# The Schwinger term, from one bond to the Dirac field

## 1. Two arguments that disagree

Take $\hbar=c=1$, $d$ space dimensions and the metric $g=\mathrm{diag}(1,-1,\dots,-1)$. A Dirac field of charge $e$ and mass $m$ has the one-particle Hamiltonian $h=\boldsymbol\alpha\cdot\mathbf p+\beta m$, the charge density $j^0=e\psi^\dagger\psi$ and the current $j^k=e\psi^\dagger\alpha^k\psi$. Upper spatial indices mark Cartesian components, and $\partial_k=\partial/\partial x^k$. Brackets $\langle\cdots\rangle$ denote the expectation value in the vacuum $|0\rangle$, which we take to be a nondegenerate ground state. All commutators are taken at equal times.

Applied formally to fields at one point, the canonical anticommutators give, for any spinor matrices $M$ and $M'$,

$$[\psi^\dagger M\psi(\mathbf x),\,\psi^\dagger M'\psi(\mathbf y)]=\psi^\dagger[M,M']\psi\;\delta(\mathbf x-\mathbf y).$$

The unit matrix commutes with $\alpha^k$, so this suggests $[j^0(\mathbf x),j^k(\mathbf y)]=0$.

> **Predict.** Can a conserved current have this vanishing commutator? Express the current through the time derivative of the charge before reading on.

Let $f(\mathbf x)$ be real, smooth and zero at large distances, and put $Q=\int d^dx\,f j^0$. The continuity equation and an integration by parts give

$$\dot Q=i[H,Q]=\int d^dx\,(\partial_kf)\,j^k .$$

Insert a complete set of energy eigenstates $|n\rangle$ into $[Q,[H,Q]]=2QHQ-Q^2H-HQ^2$:

$$\langle[Q,\dot Q]\rangle=2i\sum_n(E_n-E_0)\,|\langle n|Q|0\rangle|^2 . \tag{1}$$

No term of the sum is negative, because no state lies below the vacuum. The sum therefore vanishes only if $Q|0\rangle$ is a multiple of $|0\rangle$. If some smeared charge fluctuates in the vacuum, conservation and positivity of the energy forbid a vanishing commutator.

Section 7 derives the form that replaces zero, the **Schwinger term**:

$$\langle[j^0(\mathbf x),j^k(\mathbf y)]\rangle=-iC\,\partial_k\delta(\mathbf x-\mathbf y). \tag{2}$$

The derivative acts on $\mathbf x$. With the lower component $j_k=-j^k$ the right side becomes $+iC\,\partial_k\delta$. Multiplying (2) by $f(\mathbf x)$ and integrating gives

$$\langle[Q,j^k(\mathbf y)]\rangle=iC\,\partial_kf(\mathbf y). \tag{3}$$

The left side of (1) is then $iC\int d^dx\,(\nabla f)^2$, so $C>0$. We use (3) to identify $C$ in a model.

## 2. The smallest model

A current needs two places to flow between, and a nonzero sum (1) needs an excited state. Take therefore two sites a distance $a$ apart, with site 2 to the right of site 1, and one fermion. In the basis (site 1, site 2), with Pauli matrices $\sigma_x,\sigma_y,\sigma_z$, let

$$H=-w\sigma_x+m\sigma_z,\qquad w>0,\quad m\ge0 .$$

This is the Dirac Hamiltonian for $d=1$ with $\alpha=\sigma_x$, $\beta=\sigma_z$ and the momentum replaced by $-w$. Its levels are $\pm E$, with $E=\sqrt{w^2+m^2}$. The vacuum $|0\rangle$ has the lower level filled. The excited state $|+\rangle$ has a particle in the upper level and a hole in the lower one, and costs the pair energy $\Delta=2E$.

The projector on the vacuum is $(1-H/E)/2$, from which

$$\langle\sigma_x\rangle=\frac wE,\qquad\langle\sigma_y\rangle=0,\qquad\langle\sigma_z\rangle=-\frac mE .$$

After a background charge $e/2$ is subtracted from each site, the site charges are $\rho_1=e\sigma_z/2$ and $\rho_2=-e\sigma_z/2$.

> **Predict.** Which Pauli matrix is the current from site 1 to site 2? Does it commute with the site charges?

Conservation defines the current as the rate at which site 2 gains charge. With $[\sigma_x,\sigma_z]=-2i\sigma_y$,

$$J=\dot\rho_2=i[H,\rho_2]=ew\,\sigma_y=-\dot\rho_1 .$$

Write $K=w\sigma_x$ for minus the hopping energy. Then $[\sigma_z,\sigma_y]=-2i\sigma_x$ gives

$$[\rho_2,J]=ie^2K,\qquad[\rho_1,J]=-ie^2K . \tag{4}$$

The two ends of the bond carry opposite signs. For $Q=f_1\rho_1+f_2\rho_2$ this means

$$[Q,J]=i\,e^2aK\;\frac{f_2-f_1}{a}.$$

This is (3) with a difference quotient in place of the derivative. The Schwinger coefficient of the bond is

$$\boxed{C=e^2a\langle K\rangle=\frac{e^2aw^2}{E}>0.} \tag{5}$$

A constant $f$ gives zero: the total charge commutes with the current, although the charge on either site does not.

For numbers we set $w=1/(2a)$, the choice that gives unit velocity in Section 6, and take an assumed model mass with $ma$ = 0.375. Then $aE$ = 0.625, $a\Delta$ = 1.25 and $C/e^2$ = 0.400.

## 3. The same number from the spectrum

> **Predict.** The sum (1) has a single nonzero term here. Does it reproduce (5)? What happens to the commutator if you take its expectation value in $|+\rangle$?

Each Pauli matrix squares to one, so completeness gives $|\langle+|\sigma|0\rangle|^2=1-\langle\sigma\rangle^2$. Hence

$$|\langle+|\rho_2|0\rangle|^2=\frac{e^2w^2}{4E^2},\qquad|\langle+|J|0\rangle|^2=e^2w^2 .$$

Their ratio is $1/\Delta^2$, as $J=i[H,\rho_2]$ requires. With $Q=\rho_2$ and $\dot Q=J$, the right side of (1) is $2i\Delta\,e^2w^2/(4E^2)=ie^2w^2/E$. This equals the vacuum value of (4). We thus have two spectral forms of the coefficient:

$$C=2a\Delta\,|\langle+|\rho_2|0\rangle|^2=\frac{2a\,|\langle+|J|0\rangle|^2}{\Delta}. \tag{6}$$

In the example the squared charge matrix element is 0.160 $e^2$, and multiplication by $2a\Delta$ = 2.50 returns $C/e^2$ = 0.400.

In the state $|+\rangle$ the energy difference in (1) is $-\Delta$, so the expectation value of the commutator changes sign. The two values add to zero, as the trace of a commutator of finite matrices must. The positive sign of $C$ thus comes from the vacuum being the lowest state.

## 4. The seagull term

Couple the bond to a vector potential $A$ that points from site 1 to site 2. Gauge invariance is implemented by multiplying the amplitude for a hop from 1 to 2 by $e^{i\theta}$, with $\theta=eaA$, and the reverse amplitude by $e^{-i\theta}$:

$$H(A)=-w(\sigma_x\cos\theta+\sigma_y\sin\theta)+m\sigma_z .$$

Expansion in $A$ gives

$$H(A)=H-aAJ+\tfrac12e^2a^2A^2K+O(A^3). \tag{7}$$

The term quadratic in $A$ is the **seagull term**, a vertex at which two potentials act at the same time and place. It contains the operator $K$ that appeared in the commutator (4).

> **Predict.** Second-order perturbation theory in $-aAJ$ lowers the ground-state energy. Does a constant $A$ really lower it?

It does not. With $U=\mathrm{diag}(1,e^{i\theta})$ we have $H(A)=UHU^\dagger$, so the levels remain $\pm E$ for every constant $A$. To see how perturbation theory reproduces this, add the second-order shift from the linear term to the first-order shift from the seagull term:

$$\delta E_0=-\frac{a^2A^2|\langle+|J|0\rangle|^2}{\Delta}+\tfrac12e^2a^2A^2\langle K\rangle=-\tfrac12aCA^2+\tfrac12aCA^2=0 .$$

The first term was evaluated with (6) and the second with (5). In the example each has the magnitude 0.200 $e^2aA^2$. Without the seagull term, a potential that can be removed by a change of phase would shift the vacuum energy.

## 5. From the T product to the T* product

For Heisenberg operators $X$ and $Y$ with $\langle Y\rangle=0$, define the transform of the time-ordered product,

$$G_{XY}(\omega)=i\int dt\,e^{i\omega t}\langle T\,X(t)Y(0)\rangle .$$

Positive times carry the factor $e^{-i\Delta t}$ and negative times $e^{i\Delta t}$. With $\Delta\to\Delta-i0$ for convergence, the two half-axes give

$$G_{XY}=\frac{\langle0|X|+\rangle\langle+|Y|0\rangle}{\Delta-\omega}+\frac{\langle0|Y|+\rangle\langle+|X|0\rangle}{\Delta+\omega}. \tag{8}$$

Conservation gives $\langle0|\rho_2|+\rangle=i\langle0|J|+\rangle/\Delta$. Using this and (6), and writing $\rho$ for $\rho_2$ in the subscript, we find

$$aG_{JJ}=\frac{C\Delta^2}{\Delta^2-\omega^2},\qquad aG_{\rho J}=\frac{iC\omega}{\Delta^2-\omega^2}. \tag{9}$$

> **Predict.** Since $\dot\rho_2=J$, one might expect $-i\omega G_{\rho J}=G_{JJ}$. Test this at $\omega=0$ and find what is missing.

At $\omega=0$ the left side vanishes and the right side is $C/a$. The missing piece comes from differentiating the step functions of the time ordering:

$$\partial_t\,T\rho_2(t)J(0)=T\,J(t)J(0)+\delta(t)\,[\rho_2,J].$$

By (4) and (5), the transform of this identity is

$$-i\omega\,aG_{\rho J}=aG_{JJ}-C ,$$

which the functions (9) satisfy. The Schwinger term is the amount by which the T product fails to obey the continuity equation.

Now compute the current in the presence of the potential. By (7), to first order in $A$,

$$J_A=-\frac1a\frac{\partial H(A)}{\partial A}=J-e^2aAK .$$

Let $A$ oscillate at a frequency $\omega\ne\pm\Delta$. The change of the state contributes $aG_{JJ}A$ to the induced current, and the seagull term contributes $-e^2a\langle K\rangle A=-CA$. Their sum defines the **T\* product** of two currents:

$$aG^*_{JJ}=aG_{JJ}-C=\frac{C\,\omega^2}{\Delta^2-\omega^2}=-i\omega\,aG_{\rho J}. \tag{10}$$

The seagull term has cancelled the Schwinger term, and the continuity equation holds without an extra piece. For the example:

| $\omega/\Delta$ | T product, $aG_{JJ}/e^2$ | seagull, $-C/e^2$ | T\* product, $aG^*_{JJ}/e^2$ |
|---|---|---|---|
| 0 | 0.400 | −0.400 | 0 |
| 1/2 | 0.533 | −0.400 | 0.133 |
| 2 | −0.133 | −0.400 | −0.533 |

By (9) and (10), the T product tends to zero at high frequency, while the T\* product vanishes at zero frequency and tends to $-C/a$ at high frequency.

## 6. Joining bonds: the value $e^2/\pi$

Set $m=0$ and join $N$ sites into a periodic ring, with fermion annihilation operators $c_n$:

$$H=-\sum_nK_n,\qquad K_n=w\,(c_{n+1}^\dagger c_n+c_n^\dagger c_{n+1}).$$

The charges are $\rho_n=e(c_n^\dagger c_n-\tfrac12)$ and the bond currents are $J_n=iew\,(c_{n+1}^\dagger c_n-c_n^\dagger c_{n+1})$. Fermion bilinears have the same commutators as their one-particle matrices. Equation (4) therefore holds on each bond, and for $Q=\sum_nf_n\rho_n$,

$$[Q,J_n]=ie^2K_n\,(f_{n+1}-f_n). \tag{11}$$

As before, $C=e^2a\langle K_n\rangle$.

A plane wave of wave number $k$ has the energy $-2w\cos ka$. This crosses zero at $ka=\pm\pi/2$ with slopes $\pm2wa$. For $w=1/(2a)$ the states near these two points are the right-moving and left-moving components of a massless Dirac field with unit velocity.

> **Predict.** Let $a\to0$ at fixed circumference $Na$. The difference $f_{n+1}-f_n$ in (11) goes to zero. Does the commutator go to zero with it?

Choose $N=4l+2$ with a positive integer $l$, so that no level has zero energy. The vacuum fills the waves with $ka=2\pi\nu/N$ for $\nu=-l,\dots,l$. The geometric sum gives

$$\langle K_n\rangle=\frac{2w}{N}\sum_{\nu=-l}^{l}\cos\frac{2\pi\nu}{N}=\frac{2w}{N\sin(\pi/N)},$$

and so

$$\boxed{C_N=\frac{e^2}{N\sin(\pi/N)}\;\longrightarrow\;\frac{e^2}{\pi}\quad(N\to\infty).} \tag{12}$$

At $N=2$ this expression also reproduces the massless single bond, for which (5) gives $e^2/2$.

| Sites | $C_N/e^2$ | ratio to $e^2/\pi$ |
|---|---|---|
| 2 (single bond) | 0.5000 | 1.5708 |
| 6 | 0.3333 | 1.0472 |
| 10 | 0.3236 | 1.0166 |
| 30 | 0.3189 | 1.0018 |
| limit | 0.3183 | 1 |

The commutator survives because $\langle K_n\rangle$ grows as $1/(\pi a)$ while $f_{n+1}-f_n$ shrinks as $af'$. In terms of the field $\psi(na)=c_n/\sqrt a$, the operator $K_n$ is the Hermitian part of $\psi^\dagger(x+a)\psi(x)$, a product at split points. The formal argument of Section 1 sets the splitting to zero first. It thereby drops a vanishing factor that multiplies a divergent vacuum value.

## 7. The general statement

Now assume a conserved Hermitian current with zero vacuum value, a vacuum invariant under translations, Lorentz transformations and parity, and intermediate states of positive norm and energy. The Källén–Lehmann representation then reads

$$\langle j^\mu(x)j^\nu(0)\rangle=\int ds\,W(s)\int\frac{d^dp}{(2\pi)^d\,2p^0}\,(p^\mu p^\nu-s\,g^{\mu\nu})\,e^{-ip\cdot x}, \tag{13}$$

with $p^0=\sqrt{s+\mathbf p^2}$. Conservation fixes the tensor, since its contraction with $p_\mu$ must vanish. Its $00$ component is $\mathbf p^2$, so positivity of the norm requires $W\ge0$. We impose a spectral cutoff $s\le\Lambda^2$, which preserves both conservation and covariance because each $s$ has these properties separately. The polarisation function, including its sign, is defined by

$$\Pi(q^2)=\int ds\,\frac{W(s)}{s-q^2-i0},\qquad\mathrm{Im}\,\Pi(s)=\pi W(s).$$

> **Predict.** Put $\mu=0$, $\nu=k$ and $x^0=0$ in (13). Does the momentum integral still depend on $s$?

It does not, because $p^0$ cancels between numerator and denominator. Subtracting the opposite operator order leaves

$$\int\frac{d^dp}{(2\pi)^d}\,\frac{p^k}{2}\left(e^{i\mathbf p\cdot\mathbf x}-e^{-i\mathbf p\cdot\mathbf x}\right)=-i\,\partial_k\delta(\mathbf x).$$

This proves (2), with

$$\boxed{C=\int ds\,W(s)=\frac1\pi\int ds\,\mathrm{Im}\,\Pi(s).} \tag{14}$$

The coefficient is positive unless the whole correlation function (13) vanishes.

Next form $T^{\mu\nu}(q)=i\int d^{d+1}x\,e^{iq\cdot x}\langle Tj^\mu(x)j^\nu(0)\rangle$. Each $s$ supplies two poles, as in (8), with $\Delta$ replaced by $p^0=\sqrt{s+\mathbf q^2}$. The first has $\mathbf p=\mathbf q$ and the second has $\mathbf p=-\mathbf q$. Adding them gives

$$T^{00}=\mathbf q^2\,\Pi,\qquad T^{0k}=q^0q^k\,\Pi,\qquad T^{kl}=\int ds\,W(s)\,\frac{q^kq^l+s\,\delta^{kl}}{s-q^2-i0}. \tag{15}$$

> **Predict.** Which of these components differs from the covariant tensor $(q^\mu q^\nu-q^2g^{\mu\nu})\Pi$, and by how much?

The first two agree with it. In the third, write $s=(s-q^2)+q^2$ and use (14):

$$T^{kl}=(q^kq^l+q^2\delta^{kl})\,\Pi+C\,\delta^{kl}.$$

The extra term is not covariant, and it gives the nonzero divergence $q_\mu T^{\mu l}=-Cq^l$. The seagull term in (7) has the vacuum value $\tfrac12CA^2$ per unit length. The corresponding energy density $\tfrac12C\mathbf A^2$ adds $-CA^k$ to the current, and so subtracts $C\delta^{kl}$ from the spatial components. The result is

$$T^{*\mu\nu}=(q^\mu q^\nu-q^2g^{\mu\nu})\,\Pi(q^2),\qquad q_\mu T^{*\mu\nu}=0 .$$

At $\mathbf q=0$ and $q^0=\omega$, a diagonal spatial component is $\omega^2\Pi(\omega^2)$. Comparison with (10) shows that the bond has this form with a single spectral line:

$$W(s)=C\,\delta(s-\Delta^2),\qquad\Pi(\omega^2)=\frac{C}{\Delta^2-\omega^2}.$$

## 8. The Dirac field as a sum of two-level systems

To order $e^2$, the current correlation of spinor QED is that of the free Dirac field. Take $m>0$. At $\mathbf q=0$ the current lifts a fermion from energy $-E_p$ to $+E_p$ at fixed momentum, where $E_p=\sqrt{\mathbf p^2+m^2}$. By (6) and (9), each such transition contributes a line at $s=4E_p^2$. Its weight is twice the squared current matrix element divided by the gap $2E_p$.

Let $r$ be the number of spinor components, with $r=2$ for $d=1$ and $r=4$ for $d=3$. The projectors on the two energies are $P_\pm=(1\pm h/E_p)/2$. For one fixed direction $k$, the anticommutation rules give $\mathrm{tr}(h\alpha^kh\alpha^k)=r(2p_k^2-E_p^2)$. The squared matrix elements, summed over spins, are therefore

$$e^2\,\mathrm{tr}(P_+\alpha^kP_-\alpha^k)=\frac{re^2}{2}\left(1-\frac{p_k^2}{E_p^2}\right).$$

Summing over the momenta in a unit volume and comparing with (15) yields

$$W(s)=\frac{re^2}{2}\int\frac{d^dp}{(2\pi)^d}\,\frac{1-p_k^2/E_p^2}{E_p}\;\delta(s-4E_p^2).$$

> **Predict.** Count powers of momentum in $C=\int W\,ds$. Why does the integral converge for $d=1$, and how does it grow for $d=3$?

For $d=1$ the numerator is $m^2/E_p^2$, so the integrand falls as $|p|^{-3}$. For $d=3$ the angular average replaces $p_k^2$ by $\mathbf p^2/3$. The numerator then tends to $2/3$, and the radial integral grows as $\int p\,dp$.

To evaluate $W$, use $ds=8|\mathbf p|\,d|\mathbf p|$ and the velocity $v=|\mathbf p|/E_p=\sqrt{1-4m^2/s}$. For $s>4m^2$,

$$W_{d=1}=\frac{2e^2m^2}{\pi s^2v},\qquad W_{d=3}=\frac{e^2}{12\pi^2}\,v\left(1+\frac{2m^2}{s}\right).$$

Both are derivatives, since $dv/ds=2m^2/(s^2v)$ and $d(sv^3)/ds=v(1+2m^2/s)$. Integration from $4m^2$ to $\Lambda^2$, with $\Lambda>2m$, gives

$$\boxed{C_{d=1}=\frac{e^2}{\pi}\sqrt{1-\frac{4m^2}{\Lambda^2}},\qquad C_{d=3}=\frac{e^2\Lambda^2}{12\pi^2}\left(1-\frac{4m^2}{\Lambda^2}\right)^{3/2}.} \tag{16}$$

| $\Lambda/m$ | $C_{d=1}/e^2$ | $C_{d=3}/(e^2m^2)$ |
|---|---|---|
| 4 | 0.2757 | 0.08775 |
| 10 | 0.3119 | 0.7942 |
| 100 | 0.3182 | 84.38 |
| 200 | 0.3183 | 337.7 |

In 3+1 dimensions the coefficient diverges quadratically: doubling the cutoff between the last two rows multiplies it by 4.002. In 1+1 dimensions it tends to $e^2/\pi$ for every mass, in agreement with the ring limit (12).

The plot below shows the two coefficients (16) against $\Lambda/m$ at fixed mass, on logarithmic axes. Both rise from zero at the pair threshold $\Lambda=2m$. Far above it the mass drops out: $C_{d=1}$ levels off at $e^2/\pi$, while $C_{d=3}$ approaches the straight line $e^2\Lambda^2/(12\pi^2)$ from below.

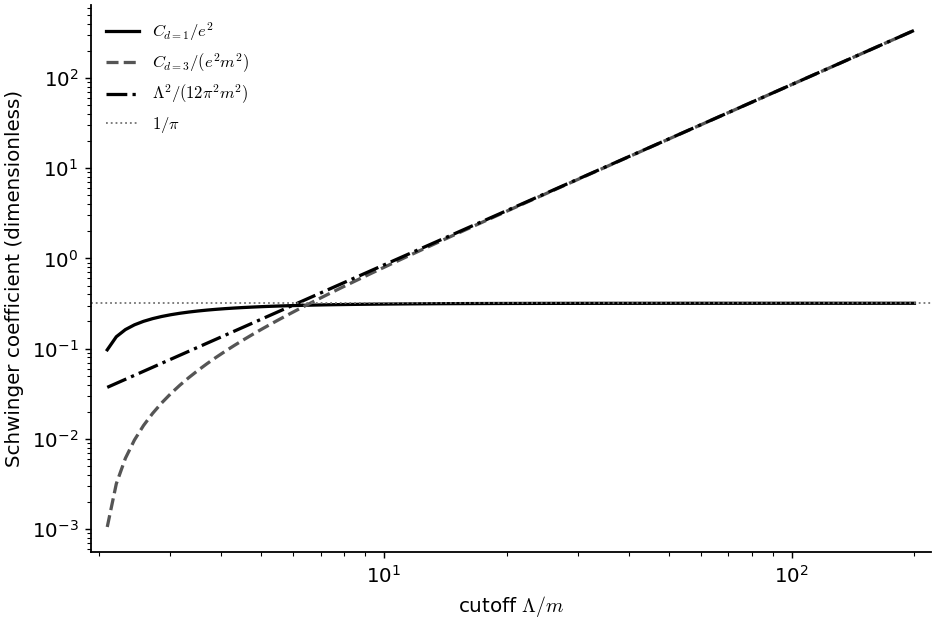

> **Predict.** As $m\to0$, the function $W_{d=1}(s)$ vanishes at every fixed $s>0$. Where does the Schwinger term go?

By (16), the weight below any fixed $\Lambda^2$ tends to $e^2/\pi$, however small $\Lambda$ is. The weight therefore collects at $s=0$. The massless field in 1+1 dimensions has a single spectral line, as the bond does, now with $\Delta=0$ and $C=e^2/\pi$:

$$W(s)=\frac{e^2}{\pi}\,\delta(s),\qquad\Pi(q^2)=-\frac{e^2}{\pi\,(q^2+i0)}.$$